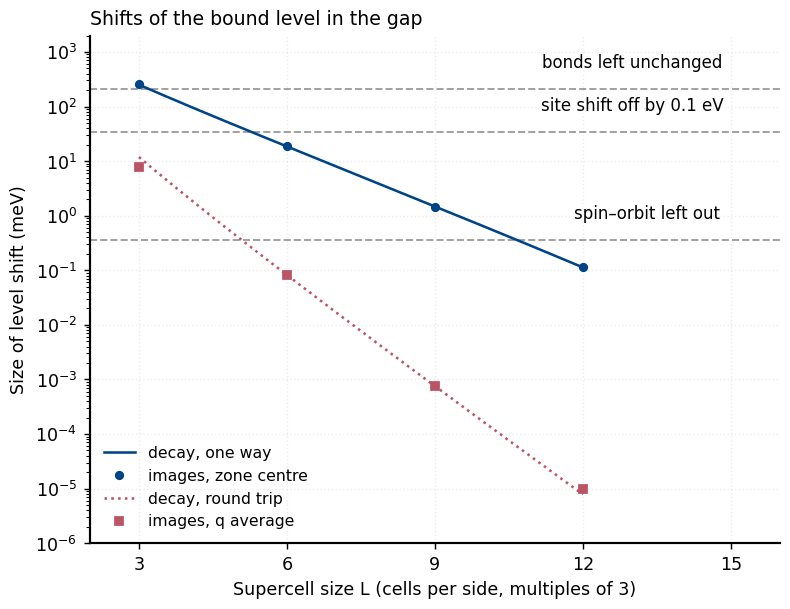

Model of an MoS₂-like layer, tight-binding, with one neutral defect repeated every $L$ cells. The markers show how far the copies push its gap level from the isolated value. On the log scale, the squares (averaged over the Bloch phase between copies) fall about twice as steeply as the circles (all copies in phase).

Idea: averaging cancels the single trip to a copy. What survives goes there and back, so it pays for the distance twice. Test from $L=6$ to 9: 0.96 nm farther, decay constant 2.23 nm⁻¹, plus a factor 9/6 for the spreading waves:

$$e^{2\times2.23\times0.96}\times\tfrac{9}{6}\approx72\times1.5=108$$

Just over two decades. The second and third squares agree.

Now the dashed lines, which show what faults in the defect model cost. Beyond the first circle below the middle line, the copies matter less than a 0.1 eV error in the site shift. That error costs about 35 meV; the last circle sits near 0.1 meV. Scaling linearly, I'd need the site shift to $100\times0.1/35\approx0.3$ meV to deserve that circle. Better bonds and site energies first, then bigger cells.

Spin–orbit can wait too, but only because this level is non-degenerate; a degenerate pair could split at first order.